Sasaki-Shibuya anisotropy of warm carriers: cubic symmetry, then a six-valley model

**1. Premises and conventions**

I consider a homogeneous cubic crystal of point group O_h in a steady state, without magnetic field or temperature gradient. The current density j depends on the local field E alone, and I assume that it can be expanded in powers of the field components. "Warm" means here that I keep terms through third order in E.

The axes x, y, z lie along the cube edges, σ0 is the ohmic conductivity, and E without an index is the magnitude of the field. The elementary charge is q > 0, so an electron carries −q. Angles are in radians unless degrees are named.

**2. What symmetry leaves of the third-order response**

The mirror x → −x reverses E_x and j_x and leaves the other components alone. Hence j_x is odd in E_x. The mirror y → −y reverses E_y but not j_x, so j_x is even in E_y. In the same way it is even in E_z.

A monomial odd in E_x and even in both other components has odd total degree. The second-order terms therefore vanish, and the third-order terms that survive are E_x³, E_x E_y² and E_x E_z². The mirror that exchanges y and z leaves j_x unchanged, so the last two share one coefficient:

j_x = σ0 E_x + a₁ E_x³ + a₂ E_x (E_y² + E_z²).

I write E_y² + E_z² = E² − E_x² and set b = a₂/σ0 and g = (a₁ − a₂)/σ0. The threefold rotation about [111] carries x into y and y into z, so the same coefficients serve every component:

j_i = σ0 E_i (1 + b E² + g E_i²).   (1)

The b term is parallel to E. A misalignment of j and E can thus come from g alone at this order.

**3. Field in a {110} plane: the longitudinal part**

I take the plane that contains [001] and [110]. Its normal is [1 −1 0], so it belongs to the {110} family. With θ measured from [001] towards [110], the unit vector along the field is

n = (sin θ/√2, sin θ/√2, cos θ).

The component of j along n follows from (1):

j_∥ = σ0 E [1 + b E² + g E² Σ n_i⁴].

The sum is 2·(sin⁴θ/4) + cos⁴θ. With the definition j_∥ = σ0 E (1 + β E²) this gives

β(θ) = b + g (cos⁴θ + sin⁴θ/2).   (2)

For the three principal directions:

- [001], θ = 0: β = b + g.
- [111], sin²θ = 2/3: cos⁴θ + sin⁴θ/2 = 1/9 + 2/9, so β = b + g/3.
- [110], θ = π/2: β = b + g/2.

**4. The transverse part and the Sasaki angle**

The in-plane unit vector perpendicular to n, pointing towards larger θ, is

t = (cos θ/√2, cos θ/√2, −sin θ).

Since n·t = 0, the first two terms of (1) drop out of j·t, and

j_t = σ0 g E³ Σ n_i³ t_i.

The x and y terms together contribute 2·[sin³θ/(2√2)]·[cos θ/√2] = sin³θ cos θ/2. The z term contributes −cos³θ sin θ. Therefore

Σ n_i³ t_i = sin θ cos θ (sin²θ/2 − cos²θ) = F(θ),

F(θ) = sin θ cos θ (3 sin²θ − 2)/2.

The component along the normal [1 −1 0] vanishes, because E_x = E_y makes j_x = j_y. The current stays in the plane.

I define the Sasaki angle ψ as the angle from E to j, positive towards larger θ. Then tan ψ = j_t/j_∥ = g E² F/(1 + β E²). The denominator changes this at order E⁴, and tan ψ differs from ψ at order E⁶. Through second order in E,

ψ(θ) = g E² sin θ cos θ (3 sin²θ − 2)/2.   (3)

**5. Zeros, sign and largest tilt**

On 0 ≤ θ ≤ π/2 the factors of F vanish at θ = 0, at sin²θ = 2/3 and at θ = π/2. These are [001], [111] and [110]. The zeros do not depend on the truncation: each of these directions is a rotation axis of the crystal, and a rotation about E leaves E unchanged, so it must leave j unchanged too. A vector unchanged by such a rotation lies along the axis.

F is negative between [001] and [111] and positive between [111] and [110]. For g < 0, ψ is then positive in the first interval and negative in the second. In both, the current leans from the field towards [111].

To find the extrema I use double angles:

F = −sin 2θ (1 + 3 cos 2θ)/8 = −(2 sin 2θ + 3 sin 4θ)/16.

Setting dF/dθ = 0 gives cos 2θ + 3 cos 4θ = 0. With c = cos 2θ this is 6c² + c − 3 = 0, so

c = [−1 ± √(1 + 4·6·3)]/12.

The upper sign gives θ_m = 25.5° with F = −0.281. The lower sign gives θ = 71.3° with F = 0.105. The larger tilt thus lies between [001] and [111].

Equations (2) and (3) also tie the tilt to longitudinal data. From the list in section 3, β[001] − β[111] = (2/3) g, hence

ψ = (3/2)(β[001] − β[111]) E² F(θ).

Two longitudinal coefficients therefore fix the Sasaki angle without a transverse measurement.

**6. If the current direction is fixed instead**

In a long bar with open side faces, the direction of j is prescribed and a transverse field appears. I need the inverse of (1). Let s_i = j_i/σ0 and let s be the magnitude of this vector. In the cubic terms I may replace E_i by s_i, since the difference enters at fifth order:

E_i = s_i (1 − b s² − g s_i²).

Projecting on t, with θ now the angle of j, gives

E_t = −g s³ F(θ).

The field tilts from the current by −g s² F(θ), which is the same angular function with the opposite sense, as it must be.

**7. A six-valley model for b and g**

Symmetry does not give the values of b and g. For these I use a model of n-type silicon with six Δ valleys, two on each cube axis. Its premises are:

(a) Each valley is parabolic, with mass m_l along its axis and m_t across it. I write κ = m_l/m_t > 1.

(b) The electrons are nondegenerate. The isotropic part of the distribution in the valleys of axis i is a Maxwellian at temperature T_i, while the lattice stays at T.

(c) Momentum relaxes by acoustic phonons in equipartition, with τ(ε) proportional to ε^(−1/2).

(d) The mean energy in each valley relaxes to the lattice value with one constant time τ_ε, and this balances the Joule heating of that valley.

(e) Electrons move between valleys on different axes by emission or absorption of a phonon of energy ħω, with a constant matrix element. This process sets the populations; its effect on momentum relaxation and on the energy balance is left out of the model.

*Mobility of one valley.* The Boltzmann equation with force −qE gives f₁ = q τ (E·v) ∂f₀/∂ε, where f₀ is the Maxwellian. The current is −q Σ v f₁. On a surface of constant energy the mean of m_a v_a² is 2ε/3, and ∂f₀/∂ε = −f₀/(kT_i). The mobility along principal axis a is therefore

μ_a = (q/m_a) ⟨ετ⟩/⟨ε⟩,

where ⟨…⟩ is the average over f₀ with density of states proportional to √ε. With premise (c), ⟨ετ⟩ scales as T_i^(1/2) and ⟨ε⟩ as T_i. Both principal mobilities thus carry the factor (T_i/T)^(−1/2), and μ_t/μ_l = κ at any T_i. From here on μ_t and μ_l denote their values at T_i = T.

*Heating.* I set μ0 = (2μ_t + μ_l)/3 and δ = μ_t − μ_l. For valleys on axis i,

w_i = [μ_t E² − δ E_i²]/μ0 = E² + (δ/μ0)(E²/3 − E_i²),

because μ_t − μ0 = δ/3. The three w_i have the mean E². To lowest order the energy balance is

q μ0 w_i = (3/2) k (T_i − T)/τ_ε.

With

A = (1/3) q μ0 τ_ε/(kT)

this reads T_i/T − 1 = 2w_i A. The mobility factor becomes 1 − A w_i.

*Populations.* Let n_i be the density in the valley pair on axis i, and ν(T_i) the mean rate from that pair to one other pair. The steady state requires 2 n_i ν(T_i) = Σ_{j≠i} n_j ν(T_j). Adding n_i ν(T_i) to both sides shows that 3 n_i ν(T_i) is the same for all i, so n_i is proportional to 1/ν(T_i).

For an electron of energy ε the rate is proportional to (N + 1)√(ε − ħω), for ε > ħω, plus N√(ε + ħω), where N = 1/[exp(ħω/kT) − 1]. I average this over the Maxwellian. In the absorption integral I shift ε by ħω, which turns it into the emission integral times exp(ħω/kT_i). The emission integral follows from ε = ħω(1 + u)/2 and

∫₁^∞ √(u² − 1) e^(−zu) du = K₁(z)/z,  z = (1/2) ħω/(kT_i),

with K₀ and K₁ the modified Bessel functions. With z₀ = (1/2) ħω/(kT), and N + 1 = N exp(2z₀), the result is

ν(T_i) ∝ √z K₁(z) cosh(z − z₀).

The hyperbolic cosine is stationary at T_i = T. Using K₁′ = −K₀ − K₁/z, the logarithmic slope r = d ln ν/d ln T_i at T_i = T is

r = 1/2 + z₀ K₀(z₀)/K₁(z₀).

It is positive, so hotter valleys lose electrons to colder ones. With n the total density, first order in the heating gives

n_i/n = (1/3)[1 − P (w_i − E²)],  P = 2rA.

*Sum over valleys.* The mobility along k of a valley on axis i is μ_t − δ when i = k, and μ_t otherwise. Dropping products of two heating terms, which are of order E⁴ in the conductivity, I have

j_k = (qn/3) E_k Σ_i [1 − A w_i − P(w_i − E²)] [μ_t − δ·(1 if i = k, else 0)].

The zeroth-order sum is 3μ_t − δ = 3μ0. The terms with μ_t give −3μ_t A E², because the w_i − E² add to zero. The terms with δ give δ A w_k + δ P (w_k − E²). Inserting w_k and using 3μ_t − δ = 3μ0 once more,

j_k = q n μ0 E_k {1 − A E² + (A + P) [δ²/(3μ0²)] (E²/3 − E_k²)}.

This has the form of (1), with σ0 = q n μ0. Since δ/μ0 = 3(κ − 1)/(2κ + 1),

g = −3(1 + 2r) A (κ − 1)²/(2κ + 1)²,  b = −A − g/3.   (4)

Two checks follow at once. For κ = 1 the valleys are isotropic and g = 0. Along [111] all valleys are heated equally, and b + g/3 = −A contains the mobility change but no repopulation.

As κ ≠ 1 makes g negative, section 5 says that the current leans towards [111]. For E between [001] and [111], the valleys on the z axis have the lowest heating and gain electrons. These electrons respond more weakly along z than across it, which turns the current away from [001].

**8. Numerical illustration: the n-Si model at 77 K**

The lattice temperature is 77 K and the field is 40 V/cm. I assume m_l = 0.9 and m_t = 0.2 free-electron masses, μ0 = 20000 cm²/(V s), τ_ε = 10 ps and ħω = 50 meV. The results below belong to this model.

The mass ratio is κ = 4.50. The reduced phonon energy is z₀ = 3.77, which gives r = 3.85. Then

A = 1.00 × 10⁻⁵ cm²/V²,
g = −3.21 × 10⁻⁵ cm²/V²,
b = 6.54 × 10⁻⁷ cm²/V².

The longitudinal conductivity j_∥/E falls below σ0 by −βE²:

- E along [001]: 5.03 percent
- E along [110]: 2.46 percent
- E along [111]: 1.61 percent

For the tilt I put the field at θ_m = 25.5° from [001]. The first-order temperature rise is 1.23 K in the z valleys and 3.10 K in the x and y valleys. The z pair then holds 35.4 percent of the electrons, against one third without the field.

Equation (3) gives

ψ = g E² F(θ_m) = 0.0144 rad = 0.826°.

The current is turned by this angle away from [001], towards [111]. If instead the current is fixed at θ_m with j/σ0 = 40 V/cm, section 6 gives a transverse field E_t = −0.576 V/cm, directed towards [001].

The Sasaki angle ψ from equation (3) is plotted against the field direction θ, with the lattice temperature held at 77 K, the field at 40 V/cm and the other model parameters as above. It changes sign at [111], so the current leans towards that axis from both sides. The largest tilt is 0.826° on the [001] side but only 0.309° on the [110] side.

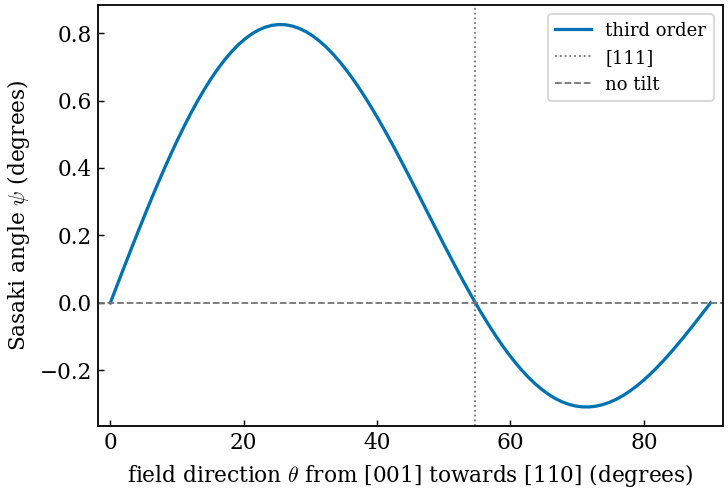

As a control on the expansion I also solve the same model without truncating it. The energy balance becomes T_i/T − 1 = 2w_i A (T_i/T)^(−1/2), the populations are proportional to 1/ν(T_i) with the full Bessel-function form, and ψ follows from tan ψ = j_t/j_∥. At the same field and angle this gives ψ = 0.860°, to be compared with the third-order value of 0.826°.